Diagonal Born–Oppenheimer correction of an atom

Statement

Consider a free nonrelativistic atom with N electrons of mass m at positions rᵢ and a point nucleus of charge number Z and mass M at R. Let Ψ be a normalised clamped-nucleus wavefunction of finite kinetic energy, with its phase chosen so that it moves rigidly with the nucleus:

Ψ(r₁, …, r_N; R) = Φ(r₁ − R, …, r_N − R).   (1)

Spin variables are suppressed, and brackets denote integration over the electrons. The diagonal Born–Oppenheimer correction is the expectation value of the nuclear kinetic energy,

E_DBOC = −(ħ²/2M)⟨Ψ|∇_R²Ψ⟩ = (ħ²/2M)⟨∇_RΨ|∇_RΨ⟩.   (2)

The two forms agree because, by (1), ⟨Ψ|∇_RΨ⟩ does not depend on R. With pᵢ = −iħ∇ᵢ, the total electronic momentum P = Σᵢ pᵢ and ε = m/M,

E_DBOC = ⟨P²⟩/(2M) = ε(T + K),   (3)

T = Σᵢ ⟨pᵢ²⟩/(2m),   K = Σ_(i<j) ⟨pᵢ·pⱼ⟩/m.

The part εT is the normal mass shift and εK is the specific mass shift. Three further results hold.

(a) Let Φ be a bound eigenfunction of the clamped-nucleus Hamiltonian H_el, belonging to an isolated level that consists of a single LS term. Then (3) is the shift of that level to first order in ε.

(b) For the ground state of a one-electron ion, E_DBOC = εZ²/2 hartree, which is 59.8 cm⁻¹ for hydrogen.

(c) Let Φ be a determinant of orthonormal spin orbitals μ, ν, …, each of definite spin projection and orbital angular momentum l. Then K is a sum of exchange terms,

K = −(1/m) Σ_(μ<ν) |⟨μ|p|ν⟩|² ≤ 0,   (4)

to which pairs of equal spin projection with l differing by one contribute.

Proof

By (1), moving the nucleus is equivalent to moving all electrons the opposite way: ∇_RΨ = −Σᵢ ∇ᵢΨ. Hence −ħ²∇_R²Ψ = P²Ψ. Inserting P² = Σᵢ pᵢ² + 2Σ_(i<j) pᵢ·pⱼ in (2) gives (3). This step does not require Φ to be an eigenfunction, so it covers a Hartree–Fock function whose basis is centred on the nucleus.

For (a), the full Hamiltonian H = H_el − (ħ²/2M)∇_R² commutes with the total momentum P − iħ∇_R. The states of zero total momentum are those of the form (1), and on them

H = H_el + P²/(2M).   (5)

The operator P² is a spin-free rotational scalar and is therefore a multiple of the unit matrix within one LS term. First-order perturbation theory in 1/M gives the shift ⟨P²⟩/(2M).

For (b), and in all that follows, use atomic units: ħ = m = 1, lengths in bohr and energies in hartree. With one electron K = 0, and the orbital √(Z³/π) exp(−Zr) has T = Z²/2. In this case (5) can also be solved directly. It reads H = −(1 + ε)∇²/2 − Z/r, with ground state proportional to exp[−Zr/(1 + ε)] and energy −Z²/[2(1 + ε)]. The full shift is

ΔE = εZ²/[2(1 + ε)] = E_DBOC/(1 + ε).

With M equal to the proton mass, E_DBOC = 59.765 cm⁻¹ and ΔE = 59.732 cm⁻¹.

For (c), the Slater–Condon rule for a two-electron operator gives

K = Σ_(μ<ν) [⟨μ|p|μ⟩·⟨ν|p|ν⟩ − |⟨μ|p|ν⟩|²].

The direct terms vanish because each orbital has definite parity. Since p is a spin-free vector operator of odd parity, it conserves the spin projection and connects l with l ± 1. This proves (4).

Minimal-basis carbon atom

Take the configuration 1s²2s²2p² and five normalised Slater functions, with r measured from the nucleus:

χ₁ = √(a³/π) exp(−ar),
χ₂ = √(b⁵/(3π)) r exp(−br),
φ_x = √(b⁵/π) x exp(−br), and likewise φ_y and φ_z.

The exponents a and b are assumed parameters of the model. All one-centre integrals follow from ∫₀^∞ rⁿ exp(−γr) dr = n!/γⁿ⁺¹ and the angular mean 1/3 of x²/r². The two s functions have the overlap

S = ⟨χ₁|χ₂⟩ = 8√3 √(a³b⁵)/(a + b)⁴,

and the orthonormal 1s and 2s orbitals are

φ₁ = χ₁,   φ₂ = (χ₂ − Sχ₁)/√(1 − S²).

Occupy φ₁ and φ₂ with both spins, and φ_x and φ_y with spin up. This determinant is the component of ³P with M_L = 0 and M_S = 1. The s space is full, so mixing the s orbitals leaves the determinant unchanged, and there is a single radial p function. The determinant is therefore the restricted Hartree–Fock solution for this term in this basis.

The kinetic integrals t(f, g) = ½∫∇f·∇g d³r are

t(χ₁, χ₁) = a²/2,   t(χ₂, χ₂) = b²/6,
t(χ₁, χ₂) = a(2b − a)S/6,   t(φ_x, φ_x) = b²/2.

They give t(φ₂, φ₂) = [b² + a(5a − 4b)S²]/[6(1 − S²)], and the sum over the six electrons is

T = a² + b² + [b² + a(5a − 4b)S²]/[3(1 − S²)].   (6)

The gradient integrals are ⟨φ_x|∂ₓχ₁⟩ = −aS/√3 and ⟨φ_x|∂ₓχ₂⟩ = −b/(2√3); the y and z components vanish by reflection symmetry. For the orthonormal orbitals, Dₙ = ⟨φ_x|∂ₓφₙ⟩ is

D₁ = −aS/√3,   D₂ = (aS² − b/2)/√[3(1 − S²)].

Each of the two p electrons exchanges with the spin-up 1s electron and the spin-up 2s electron. The sum (4) thus has four nonzero terms:

K = −2(D₁² + D₂²) = −[b² + 4a(a − b)S²]/[6(1 − S²)].   (7)

Adding (6) and (7) gives the correction in closed form,

E_DBOC = ε(a² + b² + [b² + 2a(3a − 2b)S²]/[6(1 − S²)]).   (8)

Numerical values

Assume a = 5.7 and b = 1.6, in inverse bohr. Take the nuclear mass as the atomic mass of carbon-12, 12 amu, less six electron masses, so that ε = 4.573 × 10⁻⁵. Then S = 0.2150, D₁ = −0.7076 and D₂ = −0.3172. The model's contributions are:

Contribution | Term of T + K (hartree) | Term of E_DBOC (cm⁻¹)
Kinetic energy T | 37.980 | 381.17
1s–2p exchange, −2D₁² | -1.001 | -10.05
2s–2p exchange, −2D₂² | -0.201 | -2.02
Total | 36.778 | 369.10

In this model the specific mass shift cancels 3.2 % of the normal mass shift, and the 1s–2p pairs supply 83 % of it.

Comparison with the definition

The model also allows (2) to be evaluated by displacing the nucleus, without using (3) or (4). Let O_k(h) be the overlap of the determinant with its copy displaced by h along axis k. Both are real and normalised, so the squared norm of their difference is 2(1 − O_k). The second form of (2) becomes

E_DBOC = ε lim_(h→0) W(h),   W(h) = (3 − O_x − O_y − O_z)/h².   (9)

The overlap of two determinants is the determinant of their orbital overlaps, and here it factorises into a spin-up and a spin-down block. For a displacement along x, define:

A, the 2 × 2 matrix of overlaps of φ₁, φ₂ with their displaced copies;
v, the column of overlaps of φ₁, φ₂ with the displaced φ_x;
σ and τ, the overlaps of φ_x and of φ_y with their own displaced copies.

Inversion through the midpoint of the two nuclear positions shows that the overlaps of φ_x with the displaced s orbitals are −v. Reflection in y decouples φ_y from the other orbitals. The spin-up block then has determinant τ(σ + vᵀA⁻¹v) det A, and the spin-down block has determinant det A. A displacement along y is equivalent, while one along z is perpendicular to both occupied p orbitals. Hence

O_x = O_y = (det A)² τ (σ + vᵀA⁻¹v),   O_z = (det A)² τ².   (10)

First set v = 0. The off-diagonal elements of A are of order h² and enter det A at order h⁴. To order h², each O_k is then the product of six orbital self-overlaps, each equal to 1 − (h²/2)∫(∂_kφ)² d³r. Summing over the three axes shows that W, evaluated with v = 0 and called W₀, tends to T.

Now restore v. To leading order v = h(D₁, D₂)ᵀ and A is the unit matrix, so O_x and O_y each gain h²(D₁² + D₂²). The limit of W changes by −2(D₁² + D₂²), which is K. The definition therefore gives ε(T + K), in agreement with (3).

The limit h → 0 in (9) can be followed in the plot, which shows W and W₀ from (10) against the displacement h for a = 5.7 and b = 1.6 in inverse bohr. As h decreases, W₀ rises to T = 37.980 hartree, while W levels off at T + K = 36.778 hartree. The gap between the curves comes from the s–p overlaps v and tends to −K = 1.203 hartree.

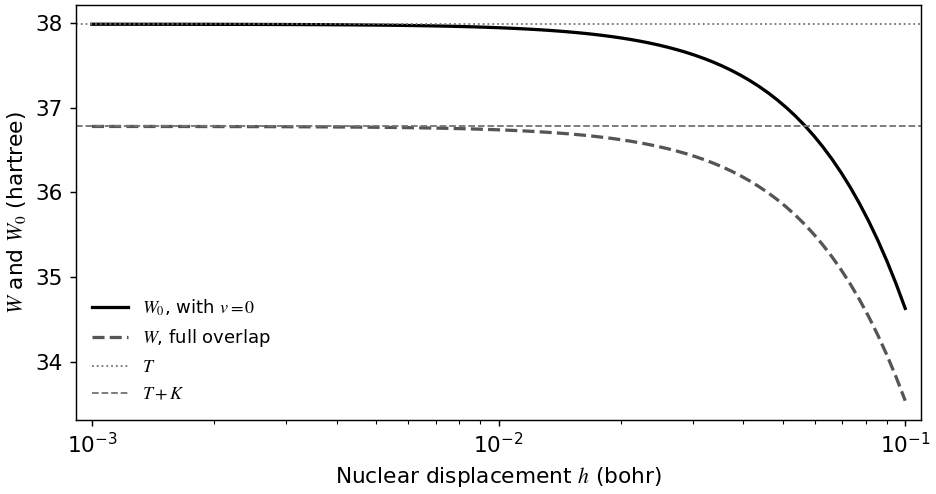

Evaluating (10) with the two-centre overlaps of the Slater functions at finite h gives:

h (bohr) | W₀ (hartree) | W (hartree)
0.1 | 34.636 | 33.550
0.01 | 37.939 | 36.738
0.001 | 37.980 | 36.777
Limit, from (6) and (8) | 37.980 | 36.778

The negative sign of K follows from the structure of (10). Displacing an s orbital mixes in p character and displacing a p orbital mixes in s character. The part of this change that lies within the occupied orbitals of the same spin is, to first order in h, a rotation among them. Such a rotation leaves the determinant unchanged and contributes nothing to (2). The normal mass shift εT counts this part, and the exchange terms εK subtract it.